ABRASIVE VISIT DENSITY: WHAT IF THE RING HAS A WIDTH?

1. The law and its premises

Wafer and pad turn about parallel axes a distance e apart, at constant nonzero angular speeds ω_w and ω_p. The ratio ω_w/ω_p is irrational. An abrasive is a point at pad radius ρ.

n(r) = long-run fraction of the running time spent per unit area at wafer radius r. Time spent outside the wafer rim counts as running time.

Claim: n(r) = 1/(4π²D), with D the area of the triangle with sides r, ρ, e.

Assumption under study: all abrasives of the ring share one radius ρ.

2. Derivation, and where the assumption enters

Put the wafer centre at the origin and the pad centre at (e, 0). With θ = ω_p t the pad angle,

  r² = e² + ρ² + 2eρ cos θ.

Azimuth: by Weyl's theorem the pair (ω_p t, ω_w t), taken modulo 2π, fills the torus uniformly. At each θ the azimuth on the wafer is therefore uniform, and n depends on r alone.

Radius: differentiate at fixed ρ. This is where the assumption enters.

  r dr = −eρ sin θ dθ,  D = ½ eρ |sin θ|,  so |dθ| = r dr/(2D).

Each radius between the turning points |ρ − e| and ρ + e is crossed twice per pad turn. The time fraction in dr is

  2|dθ|/(2π) = r dr/(2πD).

Divide by the annulus area 2πr dr: n = 1/(4π²D).

Heron's formula gives a form suited to averaging over ρ:

  16D² = A² − y²,  A = 2er,  y = ρ² − e² − r²,
  n = 1/(π² √(A² − y²)).

3. Dropping the assumption

Let the abrasives cover the annulus ρ₁ < ρ' < ρ₂ with uniform number per unit pad area, treated as continuous. N(r) is the mean of n over these abrasives.

The weight is proportional to ρ' dρ', so u = ρ'² is uniformly distributed. Define

  ρ² = (ρ₁² + ρ₂²)/2,  h = (ρ₂² − ρ₁²)/2.

From here on ρ is the root-mean-square ring radius, and y is evaluated with it. Then u runs from ρ² − h to ρ² + h.

Take a wafer radius that every abrasive reaches: |y| + h < A. Then

  N = (1/(2hπ²)) ∫ ds/√(A² − s²), s from y − h to y + h
    = [arcsin((y + h)/A) − arcsin((y − h)/A)]/(2π²h).

Expand the integrand about s = y. The odd terms cancel over the symmetric range. The mean of (s − y)² is h²/3, so the first correction is (h²/6) times the second derivative:

  d²/dy² (A² − y²)^(−1/2) = (A² + 2y²)/(A² − y²)^(5/2).

Hence, to order h²,

  N = n (1 + δ),  δ = h²(A² + 2y²)/[6(A² − y²)²]
                    = h²(2e²r² + y²)/(768 D⁴).

Sign: (1 − v²)^(−1/2) is a series in v² with positive coefficients, so its even derivatives are positive for |v| < 1. The correction and all later terms raise N. Thus δ is a lower bound on N/n − 1.

Balance: n and N each integrate to 1 over the whole plane. The gain where every abrasive reaches is paid for in the bands around the two turning radii.

4. Size on a 150 mm wafer

Assumed geometry: e = 150 mm, ρ₁ = 175 mm, ρ₂ = 185 mm. This gives ρ = 180.07 mm and h = 18 cm².

The whole ring reaches wafer radii from ρ₂ − e = 35 mm out to the rim. Relative change of the density there:

  r = 36 mm: δ = 8.06 %, full change N/n − 1 = 12.5 %
  r = 40 mm: δ = 2.74 %, full change 3.07 %
  r = 50 mm: δ = 0.627 %, full change 0.643 %
  r = 75 mm (rim): δ = 0.123 %, full change 0.124 %

Trend: write v = y/A, so that

  δ = (h²/(6A²)) (1 + 2v²)/(1 − v²)².

In this geometry ρ > e and r² < ρ² − e² up to the rim, so v is positive. It falls as r grows, while A rises. Both changes lower δ, which therefore decreases steadily towards the rim. It passes δ = 0.01 at r = 46.0 mm. Between there and the rim the first correction is smaller than this value; further in, down to ρ₂ − e, it is larger.

5. At the turning radius

At r₀ = ρ − e = 30.1 mm the triangle is flat, D = 0, and the one-radius law diverges. The expansion in h fails here because its premise |y| + h < A is broken. The average itself is finite.

At r₀, y = A₀ = 2er₀. Abrasives with u > ρ² do not reach this radius and contribute zero. The others give

  N(r₀) = (1/(2hπ²)) ∫ ds/√(A₀² − s²), s from A₀ − h to A₀
        = arccos(1 − h/A₀)/(2π²h).

In the assumed geometry N(r₀) = 0.00181 per cm². For comparison, the one-radius law gives n = 7.77 × 10⁻⁴ per cm² at r = 50 mm.

For a narrow ring, arccos(1 − x) → √(2x) as x → 0, so

  N(r₀) → 1/(π² √(2hA₀)).

With the mid-radius m = (ρ₁ + ρ₂)/2 and width w = ρ₂ − ρ₁, h = mw. At fixed m the narrow-ring value at r₀ grows as w^(−1/2), whereas δ at a fixed radius away from the turning point shrinks as w².

Result: ring width changes the inverse-triangle law at second order where the whole ring reaches, and replaces its divergence at r₀ by a finite value.

Dropping the assumption of a single radius replaces n by the ring average N; both are plotted against wafer radius for e = 150 mm, ρ₁ = 175 mm and ρ₂ = 185 mm, with abrasives that do not reach a given radius contributing zero. The one-radius law diverges at r₀, while N stays finite there, peaks at ρ₂ − e and approaches n towards the rim.

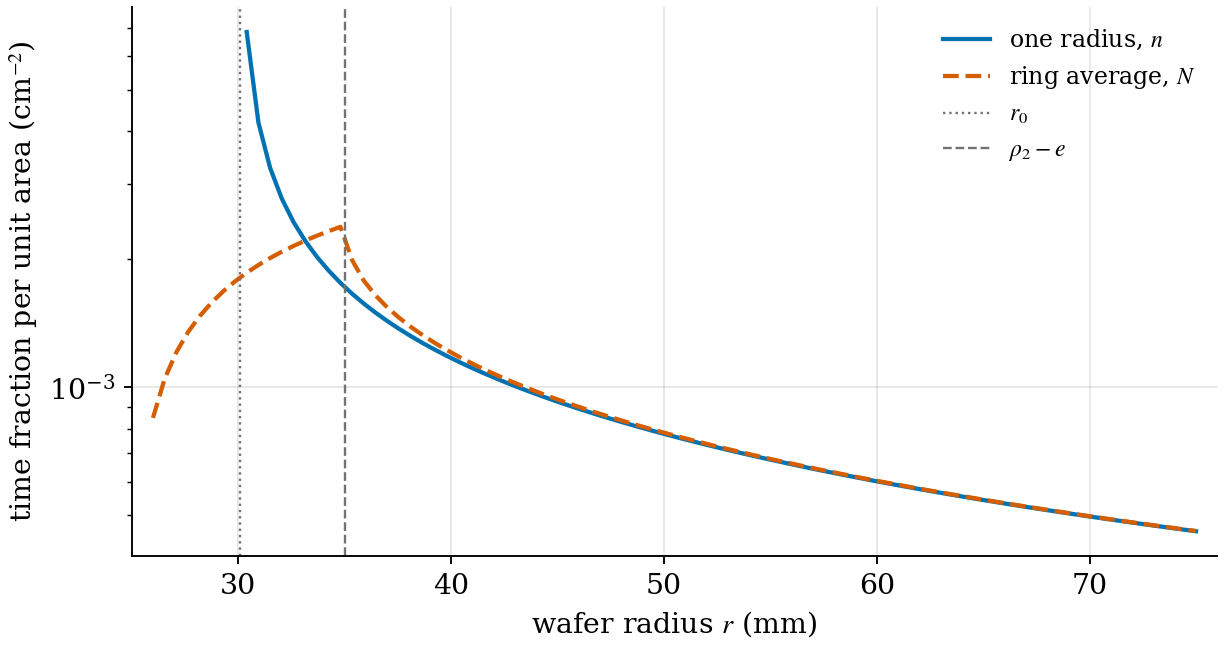

